# Early precipitation law: one precipitate, one cell

**Result.** A supersaturated layer contains $N$ nuclei per volume, each growing as an isolated sphere under diffusion control. The precipitated fraction of the excess solute starts as

$$X_0(t)=\frac{4\pi N}{3}\,\sqrt{s}\,(2Dt)^{3/2},\qquad s=\frac{C_0-C_{eq}}{C_p-C_{eq}}\ll 1 .$$

Here $C_0$ is the initial solute concentration, $C_{eq}$ the matrix concentration in equilibrium with the precipitate, $C_p$ the concentration inside the precipitate, and $D$ the solute diffusivity. For $C_{eq}\ll C_p$ the supersaturation is $s\approx(C_0-C_{eq})/C_p$. "Excess" means solute above $C_{eq}$.

## The smallest model

Divide the layer into equal sealed cells of volume $1/N$, with one nucleus in each. Two quantities describe a cell: the precipitate radius $R$ and a single matrix concentration $C$. The premises are:

- All nuclei are present at $t=0$ with $R=0$.
- $D$, $C_p$ and $C_{eq}$ are constant, so curvature does not change $C_{eq}$.
- The matrix stays at rest while the precipitate grows.
- The profile around the sphere is quasi-steady, and $s\ll1$.

**Current.** The steady profile with $C_{eq}$ at the surface and $C$ far away is $C-(C-C_{eq})R/r$. It carries the inward current $4\pi RD(C-C_{eq})$. Moving the surface outward by $dR$ requires an extra $C_p-C_{eq}$ per volume, so

$$(C_p-C_{eq})\frac{dR}{dt}=\frac{D(C-C_{eq})}{R}.$$

**Balance.** The excess in the precipitate, divided by the initial excess in the cell, is

$$X=\frac{4\pi N}{3}\,\frac{R^3}{s}.$$

The precipitate fills a fraction $sX$ of the cell. Dropping this against 1 gives $C-C_{eq}=(C_0-C_{eq})(1-X)$.

Using $C$ as the cell mean also drops the dip near the sphere. Its relative size, averaged over a spherical cell of radius $b=(3/4\pi N)^{1/3}$, is at most $3R/2b$. Since $R\le s^{1/3}b$, this vanishes as $s\to0$.

**One equation.** Let $R_f=s^{1/3}b$ be the radius at $X=1$, and set $u=R/R_f$, so that $X=u^3$. With $\tau=Dst/R_f^2$,

$$u\,\frac{du}{d\tau}=1-u^3 .$$

## Closed form

Separating the variables and integrating from $u=0$ gives

$$\tau=\int_0^u\frac{x\,dx}{1-x^3}=\frac16\ln\frac{1+u+u^2}{(1-u)^2}-\frac{1}{\sqrt3}\arctan\frac{\sqrt3\,u}{2+u}.$$

For small $u$, expand the integrand as $x+x^4+\dots$:

$$\tau=\frac{u^2}{2}+\frac{u^5}{5}+O(u^8).$$

The first term gives $u^2=2\tau$, hence $R^2=2Dst$ and

$$X\to(2\tau)^{3/2}=\frac{4\pi N}{3s}(2Dst)^{3/2}=X_0(t).$$

The law is therefore the exact leading term of this model as $t\to0$. The square root of $s$ comes from two factors: the volume of each sphere grows as $s^{3/2}$, and division by the initial excess removes one power of $s$.

The second term gives the first correction:

$$\frac{X_0}{X}=1+\frac35X+O(X^2).$$

For $0<x<1$ the integrand exceeds $x$, so $\tau>u^2/2$ and $X<X_0$ at every $t>0$. Depletion of the cell slows the growth.

## Numbers for a gold-hyperdoped silicon model

Take a model silicon layer with $C_0=$ 4 × 10¹⁹ cm⁻³ of gold, annealed at 600 °C. The assumed parameters at this temperature are:

- $C_{eq}=$ 10¹⁶ cm⁻³
- $C_p=$ 4 × 10²² cm⁻³
- $D=$ 10⁻¹² cm²/s
- $N=$ 10¹⁵ cm⁻³

All results below belong to this model. They follow from the definitions above:

- supersaturation $s=$ 0.00100
- cell radius $b=$ 62.0 nm
- final precipitate radius $R_f=$ 6.20 nm
- time scale $R_f^2/(Ds)=$ 385 s

For each time, the closed form is solved for $u$, and $X=u^3$.

| $t$ (s) | $X$, cell model | $X_0$, early law | $X_0/X$ |
|---:|---:|---:|---:|
| 5 | 0.00418 | 0.00419 | 1.00 |
| 20 | 0.0328 | 0.0335 | 1.02 |
| 80 | 0.230 | 0.268 | 1.17 |
| 320 | 0.837 | 2.14 | 2.56 |

In the last row the early law exceeds 1, which no precipitated fraction can do. The cell model stays below 1 because its growth rate vanishes at $X=1$.

The plot below shows both fractions against time on logarithmic axes, with $s=$ 0.00100, $D=$ 10⁻¹² cm²/s and $N=$ 10¹⁵ cm⁻³ held fixed. At early times the cell model follows the straight line of the $t^{3/2}$ law. It then bends away and levels off towards 1, while the early law continues past it.

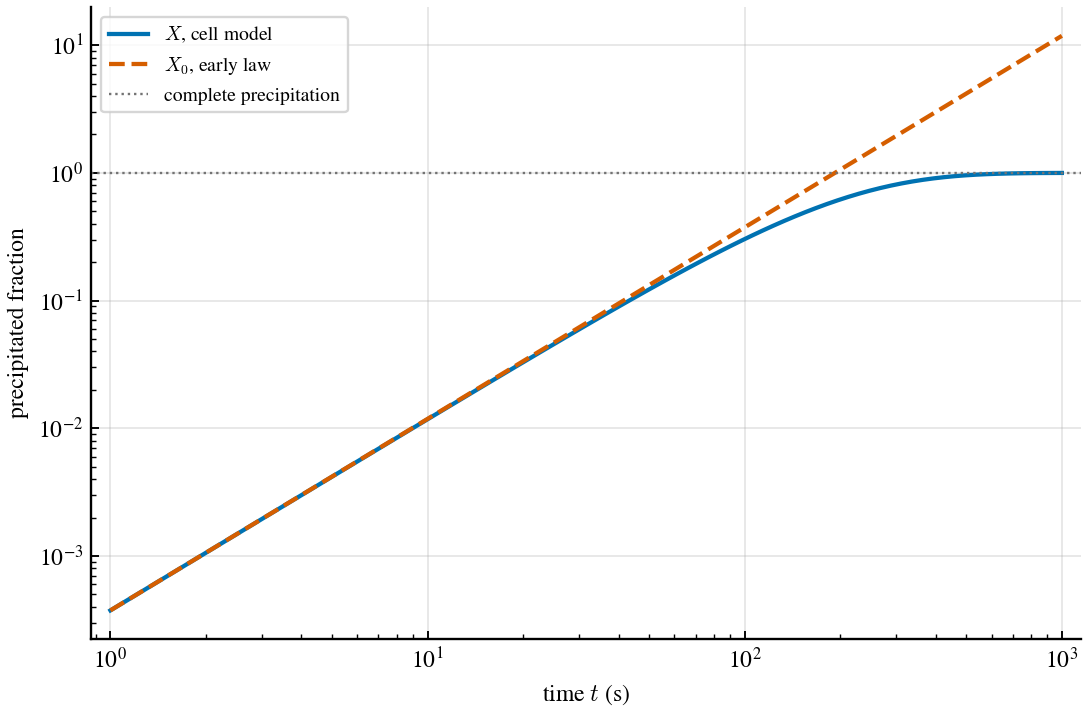

## Comparison with the general statement

The general statement concerns isolated spheres in an unbounded matrix. Here the diffusion equation can be solved without the quasi-steady premise. Put $R=2\lambda\sqrt{Dt}$ and $\eta=r/(2\sqrt{Dt})$. The solution that tends to $C_0$ far away is

$$C=C_0-A\left[\frac{e^{-\eta^2}}{\eta}-\sqrt\pi\,\mathrm{erfc}\,\eta\right].$$

The condition $C=C_{eq}$ at $\eta=\lambda$ and the solute balance at the moving surface fix $A$ and $\lambda$:

$$A=2\lambda^3e^{\lambda^2}(C_p-C_{eq}),\qquad s=2\lambda^2\left[1-\sqrt\pi\,\lambda e^{\lambda^2}\mathrm{erfc}\,\lambda\right].$$

As $s\to0$ the bracket tends to 1, so $\lambda^2\to s/2$ and again $R^2\to2Dst$. This confirms the prefactor of the early law with the moving surface included. The next order is

$$\frac{X_{iso}}{X_0}=\left(\frac{2\lambda^2}{s}\right)^{3/2}=1+\frac32\sqrt{\frac{\pi s}{2}}+O(s).$$

For the model layer the full ratio is 1.062. It does not depend on time.

The two corrections have opposite signs:

- **Finite cell:** depletion lowers $X$ below $X_0$, by an amount that grows with $X$.
- **Moving sphere:** the transient profile is steeper at the surface than the steady one and raises $X_{iso}$ above $X_0$, by a factor set by $s$.

The cell radius also shows when the spheres begin to share solute. In terms of $b$, the law reads

$$X_0=\sqrt{s}\left(\frac{\sqrt{2Dt}}{b}\right)^3 .$$

When the diffusion length $\sqrt{2Dt}$ equals $b$, the law gives $X_0=\sqrt s$, here 0.0316. This happens at $t=b^2/(2D)=$ 19.2 s. The first row of the table lies before this time, with a diffusion length of 31.6 nm.

Beyond that time the spheres are no longer isolated on the scale of the diffusion length. The cell model, with its shared matrix concentration, still gives the same leading law as long as $X\ll1$. Both descriptions thus lead to $X_0$ as $s\to0$: one through isolated diffusion fields, the other through a common reservoir that has lost little of its excess.